Biased quadratic electro-optic effect in a model of orthorhombic KNbO₃

Aim. I want the birefringence and the linear electro-optic coefficients of a ferroelectric perovskite from the quadratic effect of its cubic parent. The spontaneous polarisation acts as a built-in bias: squaring a large constant polarisation plus a small field-driven one leaves a cross term that is linear in the field. I first put the polarisation along a cube edge, which gives the tetragonal formulas, and then along a face diagonal, which gives the orthorhombic ones.

1. Premises and conventions

(a) The crystal is a local, lossless, nonmagnetic dielectric at the optical frequency. Its optical impermeability B is the inverse of the relative permittivity tensor, so B is real and symmetric. A wave whose displacement lies along principal axis i has the index n_i = B_i^(−1/2).

(b) The parent phase has the full cubic point group m3̄m, with cube axes x, y, z and index n. At fixed temperature and wavelength, B depends on the applied field through the polarisation P, and I keep terms up to second order in P.

(c) The stress is zero, both when P is spontaneous and when a field changes it. The field varies slowly enough for this to hold. The quadratic coefficients g and the susceptibility χ below both refer to zero stress, so strain that follows P is already contained in them. The crystal does not rotate as a rigid body.

(d) The crystal is one domain with uniform spontaneous polarisation of magnitude Ps. The ferroelectric state keeps every cubic symmetry operation that leaves the spontaneous polarisation vector fixed.

(e) A small macroscopic field E adds the polarisation δp_i = ε0 Σ_j χ_ij E_j. Here ε0 χ_ij is the slope ∂P_i/∂E_j taken at zero field in the polarised state, not in the cubic parent.

For symmetric tensors I contract index pairs as 11→1, 22→2, 33→3, 23→4, 13→5, 12→6. The linear coefficients are defined by δB_I = Σ_j r_Ij E_j. Thus r42 is the slope of the single tensor component B23 with E2, without a factor of two.

2. The quadratic law in the cubic parent

Inversion is a symmetry of the parent. It reverses P and leaves the second-rank tensor B unchanged, so B(−P) = B(P), and the term linear in P vanishes. What remains to second order is

ΔB_ij = Σ_kl g_ijkl P_k P_l.

Because B is symmetric, g_ijkl = g_jikl. Because P_k P_l is symmetric, I may choose g_ijkl = g_ijlk, as an antisymmetric part would drop out of the sum.

The mirror x → −x multiplies a component of g by −1 for each index x that it carries. Invariance therefore removes every component with an odd number of x indices, and the same holds for y and z. The survivors are of the types xxxx, xxyy and xyxy. The cubic group also contains every permutation of the three axes, so all components of one type are equal. Three constants are left:

g11 = g_xxxx, g12 = g_xxyy, g44 = g_yzyz.

For a diagonal component the sum gives

ΔB_xx = g11 Px² + g12 (Py² + Pz²),

and the y and z components follow by permutation. For an off-diagonal component, two terms of the sum survive, kl = yz and kl = zy:

ΔB_yz = g_yzyz Py Pz + g_yzzy Pz Py = 2 g44 Py Pz.

The factor 2 belongs to this definition of g44 as a tensor component. The other two off-diagonal components follow by permutation as well.

3. What a bias does to the quadratic law

Let P^s be the spontaneous vector, and write P = P^s + δp. Then

ΔB_ij = Σ_kl g_ijkl (P^s_k P^s_l + P^s_k δp_l + δp_k P^s_l + δp_k δp_l).

The first term is present without a field and describes the natural birefringence. The two middle terms are equal, because g is symmetric in k and l. The last term is of second order in the field and does not contribute to a slope at zero field. With premise (e) the linear coefficient in tensor form is

∂B_ij/∂E_m = 2 ε0 Σ_kl g_ijkl P^s_l χ_km.

At fixed χ it is proportional to the spontaneous polarisation. Reversing P^s reverses its sign if the axes stay fixed and χ is unchanged. The tensor χ is indeed unchanged, since inversion maps one state onto the other and a second-rank tensor is even under inversion. The natural birefringence, being quadratic in P^s, keeps its sign.

4. Polarisation along a cube edge

I take axes 1, 2, 3 along x, y, z and P^s = (0, 0, Ps). The first term of the expansion gives

B1 = B2 = 1/n² + g12 Ps², B3 = 1/n² + g11 Ps².

To turn this into indices, I use n_i = (1/n² + ΔB_i)^(−1/2). The derivative of B^(−1/2) is −½ B^(−3/2), which equals −n³/2 at B = 1/n². To first order in ΔB_i,

n_i − n = −(n³/2) ΔB_i,

and the difference of two such lines is

n3 − n1 = −(n³/2)(g11 − g12) Ps².

For the field effect I need the form of χ. The mirrors x → −x and y → −y leave P^s fixed, so χ is diagonal. The fourfold rotation about z does so too, hence χ22 = χ11. A field E3 changes P3 by ε0 χ33 E3, and differentiating g11 P3² and g12 P3² gives

r33 = 2 g11 Ps ε0 χ33, r13 = r23 = 2 g12 Ps ε0 χ33.

A field E2 creates P2 = ε0 χ11 E2 next to P3 = Ps. Then B23 = 2 g44 P2 P3 yields

r42 = 2 g44 Ps ε0 χ11,

and r51 has the same value by the fourfold symmetry. This completes the tetragonal result.

5. Axes for the orthorhombic state

For orthorhombic KNbO₃ I use a model in which the spontaneous polarisation is assumed to lie along the face diagonal [101] of the cubic parent. The tetragonal formulas cannot be carried over by renaming axes, because g is anisotropic. I have to transform it to the new frame

e1 = (1, 0, −1)/√2, e2 = (0, 1, 0), e3 = (1, 0, 1)/√2.

These vectors are orthonormal, and e1 × e2 = e3, so the frame is right-handed. Axis 3 is polar, axis 2 is a cube edge, and axis 1 is the face diagonal perpendicular to both.

Let p1, p2, p3 be the components of P in this frame. Then

Px = (p1 + p3)/√2, Py = p2, Pz = (p3 − p1)/√2.

Five combinations of these will be needed:

Px² + Pz² = p1² + p3²,
Px² − Pz² = 2 p1 p3,
Px Pz = (p3² − p1²)/2,
Px + Pz = √2 p3, and Px − Pz = √2 p1.

6. The quadratic law in the orthorhombic frame

Each new component is B_ab = e_a · B · e_b. I write Δ for the change from the cubic value throughout.

Component 22. Since e2 is the y axis,

ΔB22 = ΔB_yy = g11 p2² + g12 (p1² + p3²).

Components 11 and 33. Inserting the frame vectors gives

ΔB11 = ½(ΔB_xx + ΔB_zz) − ΔB_xz,
ΔB33 = ½(ΔB_xx + ΔB_zz) + ΔB_xz.

The two ingredients are

½(ΔB_xx + ΔB_zz) = ½(g11 + g12)(p1² + p3²) + g12 p2²,
ΔB_xz = 2 g44 Px Pz = g44 (p3² − p1²).

It is convenient to define

gL = ½(g11 + g12) + g44, gT = ½(g11 + g12) − g44.

Then

ΔB11 = gL p1² + g12 p2² + gT p3²,
ΔB33 = gT p1² + g12 p2² + gL p3².

So gL is the coefficient for light polarised along the face diagonal that carries P, and gT is the one for light polarised along the perpendicular diagonal in the same cube face.

Component 13. Here the two ΔB_xz terms cancel:

ΔB13 = ½(ΔB_xx − ΔB_zz) = ½(g11 − g12)(Px² − Pz²) = (g11 − g12) p1 p3.

Components 23 and 12. These contain the cube-edge component p2:

ΔB23 = (ΔB_xy + ΔB_yz)/√2 = 2 g44 p2 (Px + Pz)/√2 = 2 g44 p2 p3,
ΔB12 = (ΔB_xy − ΔB_yz)/√2 = 2 g44 p2 (Px − Pz)/√2 = 2 g44 p1 p2.

The rotation has exchanged roles in one place. Shearing the index ellipsoid in the 1–3 plane is governed by g11 − g12, whereas in the cubic frame every off-diagonal component was governed by g44.

7. Natural birefringence of the orthorhombic state

With p = (0, 0, Ps) the off-diagonal components vanish, and the principal values are

B1 = 1/n² + gT Ps²,
B2 = 1/n² + g12 Ps²,
B3 = 1/n² + gL Ps².

The three indices are n_i = B_i^(−1/2). Three different coefficients give three different indices, so the crystal is optically biaxial when gT, g12 and gL all differ and Ps is not zero.

To first order in ΔB I can use n_i − n = −(n³/2) ΔB_i again. With gL − gT = 2 g44,

n3 − n1 = −n³ g44 Ps².

With gL − g12 = ½(g11 − g12) + g44,

n3 − n2 = −(n³/2)[½(g11 − g12) + g44] Ps².

Subtracting the second from the first leaves

n2 − n1 = (n³/2)[½(g11 − g12) − g44] Ps².

The last difference vanishes to this order if g11 − g12 = 2 g44. That is the condition for an isotropic g tensor: the law then reads ΔB_ij = g12 P² δ_ij + 2 g44 P_i P_j, in which P is the one distinguished direction.

8. Linear coefficients of the orthorhombic state

Two cubic mirrors leave P^s fixed. One reverses e1, which exchanges x and z, and the other reverses e2, which is y → −y. By premise (d) both survive. The first forces χ12 = χ13 = 0, because these components would change sign, and the second forces χ23 = 0. Hence χ is diagonal in the frame e1, e2, e3. No remaining operation relates its three entries to each other.

Field along the polar axis. Now p3 = Ps + ε0 χ33 E3 and p1 = p2 = 0. Differentiating the three diagonal components at E3 = 0 gives

r13 = 2 gT Ps ε0 χ33,
r23 = 2 g12 Ps ε0 χ33,
r33 = 2 gL Ps ε0 χ33.

Field along the cube edge e2. Now p2 = ε0 χ22 E2 and p3 = Ps. The component linear in p2 is B23, so

r42 = 2 g44 Ps ε0 χ22.

Field along e1. Now p1 = ε0 χ11 E1 and p3 = Ps. The component linear in p1 is B13, so

r51 = (g11 − g12) Ps ε0 χ11.

The other slopes vanish. A field E1 or E2 enters the diagonal components through its square, and B12 needs both p1 and p2.

Five coefficients thus follow from three constants g, the polarisation and three susceptibilities. Eliminating the g constants leaves two relations. From gL − gT = 2 g44,

r42 = (r33 − r13) χ22/(2 χ33).

From gL + gT − 2 g12 = g11 − g12,

r51 = (r33 + r13 − 2 r23) χ11/(2 χ33).

They test the premises without any knowledge of g or Ps. A third relation connects the field effect with the natural birefringence. I eliminate g44 between r42 and the first-order form of n3 − n1:

n3 − n1 = −(n³/2) r42 Ps/(ε0 χ22).

9. What each field direction does to the light

A field along axis 3 keeps B diagonal. It changes the principal indices without turning the axes. Differentiating n_i = B_i^(−1/2) about the polarised state gives

δn_i = −(n_i³/2) r_i3 E3.

Here n_i is the index of the polarised crystal, since the derivative is taken at B_i and not at 1/n².

A field along axis 2 acts differently. It gives B23 a nonzero value, so the principal axes turn in the 2–3 plane. Let the new axis 3 be cos θ e3 + sin θ e2, and the new axis 2 be cos θ e2 − sin θ e3. The off-diagonal component between them is

B23 cos 2θ − ½(B33 − B22) sin 2θ,

and it must vanish, so tan 2θ = 2 B23/(B33 − B22). For a small field, and provided gL ≠ g12, this becomes

θ = r42 E2/(B3 − B2) = 2 g44 δp2/[(gL − g12) Ps].

The polarisation itself turns by the angle δp2/Ps in the same small-field limit. With the anisotropy ratio η = (g11 − g12)/(2 g44), and gL − g12 = g44 (1 + η), the optical axes turn by

θ = [2/(1 + η)] δp2/Ps.

For a field along axis 1 the same argument applies in the 1–3 plane with B3 − B1 = 2 g44 Ps². The result, for g44 ≠ 0, is

θ = (g11 − g12) δp1/(2 g44 Ps) = η δp1/Ps.

If η = 1, both angles equal the rotation of the polarisation, as they must when g is isotropic. If η is larger than 1, the optical axes turn further than P in the 1–3 plane and less far than P in the 2–3 plane.

The principal values under a field along axis 2 are those of the 2–3 block,

½(B22 + B33) ± ½[(B33 − B22)² + 4 B23²]^(1/2),

together with B11. The field enters B11, B22 and B33 through p2², and B23 enters squared. For B2 ≠ B3 a field along axis 2 therefore leaves all three principal indices unchanged to first order, although it turns two of the axes at first order.

10. Numerical illustration: the orthorhombic KNbO₃ model

All material parameters here are assumed, so the results belong to the model and are not data for KNbO₃. I assume the following:

cubic index n = 2.3
spontaneous polarisation Ps = 0.4 C/m²
g11 = 0.2 m⁴/C², g12 = 0.02 m⁴/C², g44 = 0.05 m⁴/C²
χ11 = 150, χ22 = 1000, χ33 = 40

The combined constants are gL = 0.160 m⁴/C² and gT = 0.0600 m⁴/C², and the anisotropy ratio is η = 1.80.

Natural indices. From n_i = B_i^(−1/2) I obtain

n1 = 2.2437, n2 = 2.2808, n3 = 2.1585.

The smallest index belongs to light polarised along the polar axis, and the largest to light polarised along the cube edge. The difference n3 − n1 is −0.0852. The first-order formula −n³ g44 Ps² gives −0.0973, which is larger in magnitude by 14 %. For these parameters I therefore keep the inverse square roots when I need the indices themselves.

The plot below shows n3 − n1 against Ps, from the inverse square roots and from the first-order formula, with n = 2.3, g11 = 0.2 m⁴/C², g12 = 0.02 m⁴/C² and g44 = 0.05 m⁴/C² held fixed. The two curves run together at small Ps and separate as the polarisation grows, with the first-order formula giving the larger magnitude. The right edge is the assumed polarisation of 0.4 C/m².

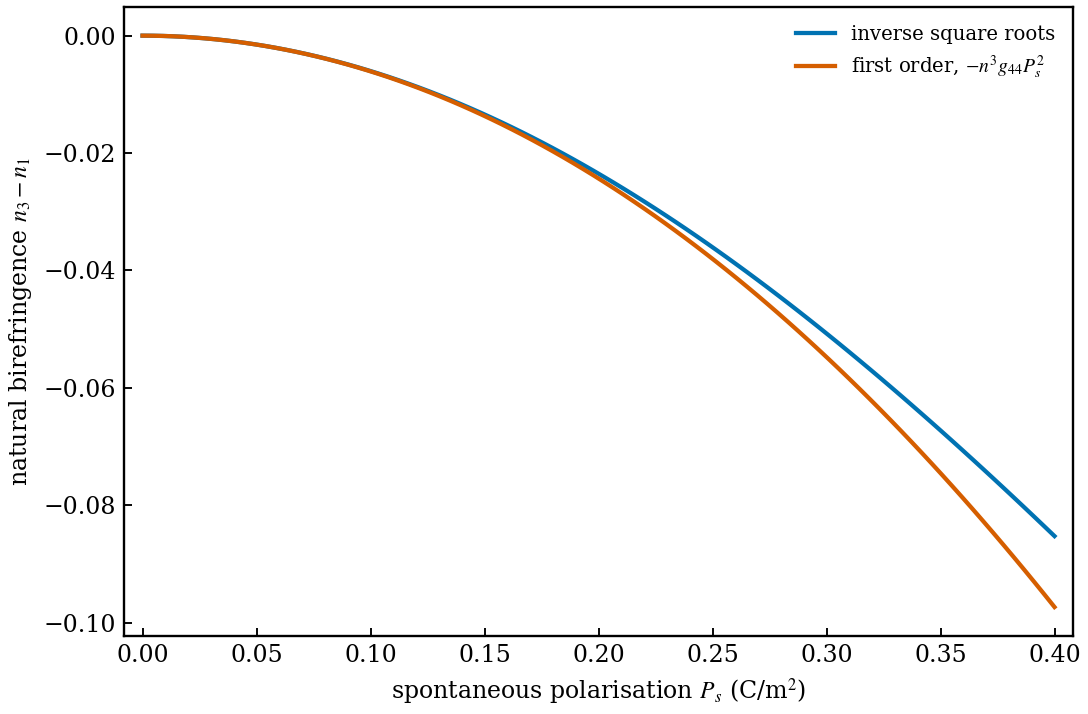

Linear coefficients. The formulas of section 8 give

r13 = 1.70 × 10⁻¹¹ m/V
r23 = 5.67 × 10⁻¹² m/V
r33 = 4.53 × 10⁻¹¹ m/V
r42 = 3.54 × 10⁻¹⁰ m/V
r51 = 9.56 × 10⁻¹¹ m/V

The largest of the five is r42. Its constant g44 is smaller than gL, but χ22 exceeds χ33 by a factor of 25.0, and this outweighs the smaller constant.

Field along the polar axis. I apply E3 = 10 kV/cm parallel to P^s. The polarisation grows by δp3 = 3.54 × 10⁻⁴ C/m². The index n3 changes by −2.28 × 10⁻⁴, and the birefringence n3 − n1 changes by −1.32 × 10⁻⁴. In ΔB33 the dropped square gL δp3² is 4.43 × 10⁻⁴ times the linear term 2 gL Ps δp3.

Field along the cube edge. The same field strength along axis 2 turns the polarisation by δp2/Ps = 22.1 mrad. The optical axes in the 2–3 plane turn by r42 E2/(B3 − B2) = 15.8 mrad. The ratio of the two angles is 2/(1 + η) = 0.714, so in this plane the index ellipsoid lags behind the polarisation.